Dear colleague,

The recipe that turns the four valence energies of a symmetric dimer into $t$, $U$ and $K$ assumes that the same exchange element acts in the neutral and in the ionic states. When the two elements differ, the relative error in $t$ is set by the ratio of their difference to $4t^2/U$. I derive this here and evaluate it for a model defect pair in a gate oxide.

**Where the assumption enters**

Take two electrons, a spin-free Hamiltonian, and real orthonormal orbitals $a$ and $b$ that inversion exchanges. Write $ab$ for $a(1)b(2)$. In the valence space spanned by $ab$, $ba$, $aa$ and $bb$, I take $H$ real and symmetric, set $\langle ab|H|ab\rangle=0$, and define

$$U=\langle aa|H|aa\rangle,\quad -t=\langle ab|H|aa\rangle,\quad K_N=\langle ab|H|ba\rangle,\quad K_I=\langle aa|H|bb\rangle,$$

with $U,t>0$. Inversion and electron exchange fix the remaining elements.

The triplet $T=(ab-ba)/\sqrt2$ and the ungerade ionic singlet $I_-=(aa-bb)/\sqrt2$ are eigenstates, with

$$E_T=-K_N,\qquad E_u=U-K_I.$$

The gerade singlets $N=(ab+ba)/\sqrt2$ and $I_+=(aa+bb)/\sqrt2$ mix through

$$H_g=\begin{pmatrix}K_N&-2t\\-2t&U+K_I\end{pmatrix},$$

giving states $S_0$ and $S_1$ with energies $E_0<E_1$. Call their gap $G=E_1-E_0$. The recipe, with subscript $s$ for values taken from the spectrum, is

$$U_s=E_u-E_T,\qquad 4K_s=E_0+E_1-E_T-E_u,\qquad 16t_s^2=G^2-U_s^2.$$

It returns $U$, $K$ and $t$ if $K_N=K_I=K$, because the diagonal elements of $H_g$ then differ by $E_u-E_T$. For the bare Coulomb Hamiltonian this equality holds: the one-electron terms vanish by orthogonality, and both elements are the Coulomb integral of the density $a(\mathbf r)b(\mathbf r)$ with itself.

For correlated states, $H$ is an effective Hamiltonian. Its eigenvalues are the four valence energies, and its eigenvectors are the projections of the states onto the valence space. I assume that the projections of $S_0$ and $S_1$ are orthogonal, as a symmetric $H$ requires and as they are in the model below. Symmetry does not tie $K_I$ to $K_N$, so your three energy differences face four unknowns.

**Dropping it**

Put $\delta=K_I-K_N$. The trace and discriminant of $H_g$ give

$$E_0+E_1=U+K_N+K_I,\qquad G^2=(U+\delta)^2+16t^2.$$

Inserting these in the recipe yields

$$U_s=U-\delta,\qquad K_s=K_N+\frac{\delta}{2},\qquad t_s^2=t^2+\frac{U\delta}{4}.$$

With $J=4t^2/U$, the last relation becomes

$$\frac{t_s}{t}=\sqrt{1+\frac{\delta}{J}}=1+\frac{\delta}{2J}+O\!\left(\frac{\delta^2}{J^2}\right),$$

where the expansion requires $|\delta|<J$. The relative error in $U$ is $-\delta/U$, so to first order the relative error in $t$ is $U^2/8t^2$ times as large in magnitude. For $\delta<-J$ the recipe even returns a negative $t_s^2$.

**A source of the difference**

Start from bare parameters $U_0$, $t$ and $K_N=K_I=K_0$. Assume one further ungerade singlet $X$ outside the valence space, lying $D>0$ above $I_-$ and coupled to it by a real element $v$. Spin and parity forbid $X$ to mix with $T$, $N$ or $I_+$. The two-level problem for $I_-$ and $X$ lowers $E_u$ by

$$s=\frac{\sqrt{D^2+4v^2}-D}{2}=\frac{v^2}{D}+O\!\left(\frac{v^4}{D^3}\right).$$

The lower state still projects onto $I_-$, so the effective Hamiltonian is the bare one plus $-s|I_-\rangle\langle I_-|$. This term adds $-s/2$ to both ionic diagonal elements and $+s/2$ to the element between them. Hence $t$ and $K_N=K_0$ are unchanged, while

$$U=U_0-\frac{s}{2},\qquad \delta=\frac{s}{2}.$$

To lowest order in $v^2$, the recipe overestimates the hopping by

$$\frac{t_s-t}{t}\simeq\frac{U_0v^2}{16\,t^2D}.$$

**Its size in the defect pair**

Let $a$ and $b$ be dangling bonds on two equivalent defects in the oxide. I assume $U_0$ = 3 eV, $t$ = 0.2 eV, $K_0$ = 10 meV, $D$ = 4 eV and $v$ = 0.3 eV; all results below belong to this model.

The lower ungerade singlet keeps a valence weight $1/(1+s^2/v^2)$ of 99.4%. Yet $\delta$ = 11.2 meV has to be compared with $J$ = 53.5 meV, and the parameters come out as follows.

| Parameter | Effective Hamiltonian | Recipe | Relative error |
|---|---|---|---|
| $U$ | 2.989 eV | 2.978 eV | −0.37% |
| $t$ | 200 meV | 220 meV | 10.0% |
| $K_N$ | 10.0 meV | 15.6 meV | 56% |

The lowest-order formula gives 10.5% for the error in $t$. The recipe's parameters reproduce all three energy differences, so a fit to your four levels cannot reveal these errors.

How weak can the hopping be before the recipe fails? The plot shows the magnitudes of the relative errors against $t$, with $U_0$, $D$ and $v$ held at the values above: the error in $U$ stays at 0.37%, while the error in $t$ grows roughly as $1/t^2$ with decreasing $t$ and reaches 41% at $t$ = 91 meV, where $\delta=J$. For weaker hopping the lowest-order formula increasingly overstates the error, and $t_s$ approaches $\sqrt{U\delta}/2$, which no longer depends on $t$.

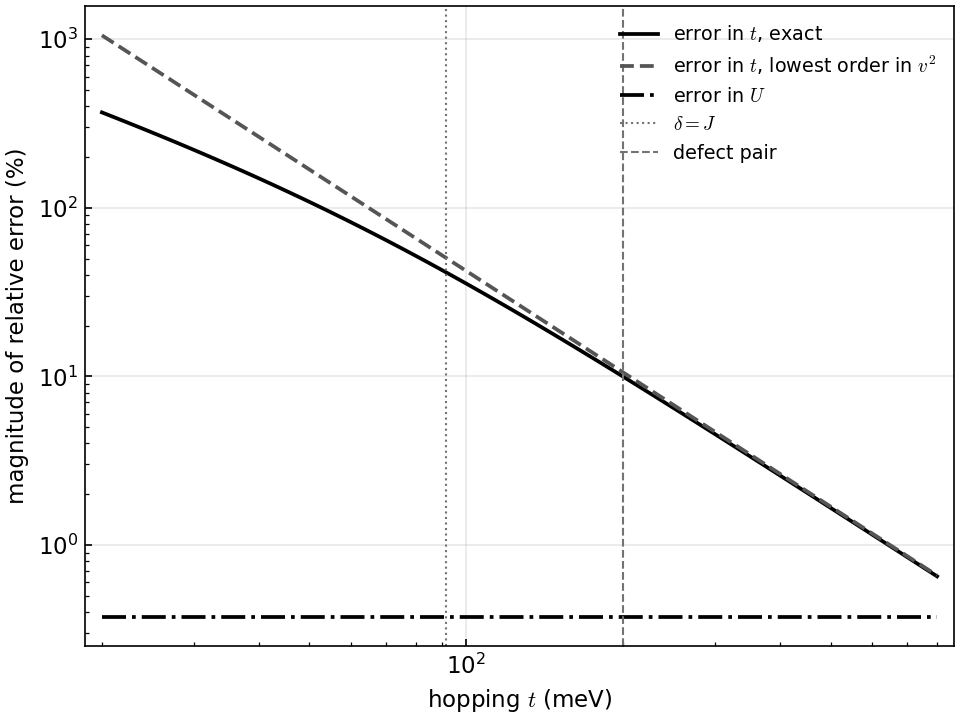

**Recovering the fourth parameter**

The projected ionic-to-neutral ratios $r_k=\langle I_+|S_k\rangle/\langle N|S_k\rangle$ supply the missing information. The lower eigenvector of $H_g$ is $(\cos\theta,\sin\theta)$, with

$$G\sin2\theta=4t,\qquad G\cos2\theta=U+\delta,\qquad r_0=\tan\theta.$$

Orthogonality gives $r_0r_1=-1$ for any $\delta$, so this product does not test the equality of the exchange elements. The ratio $r_0$ itself does, since $\delta=0$ would require it to equal

$$r_s=\sqrt{\frac{G-U_s}{G+U_s}}.$$

In the model, $r_0$ = 0.131 against $r_s$ = 0.145. Given $r_0$ from a correlated wavefunction, and provided $r_0r_1=-1$ so that $H_g$ is symmetric, you can invert the relations above:

$$t=\frac{G\,r_0}{2(1+r_0^2)},\qquad \delta=\frac12\left[G\,\frac{1-r_0^2}{1+r_0^2}-U_s\right].$$

Then $U=U_s+\delta$ and $K_{N,I}=K_s\mp\delta/2$. For the defect pair this restores $t$ = 200 meV and separates $K_N$ = 10 meV from $K_I$ = 21.2 meV.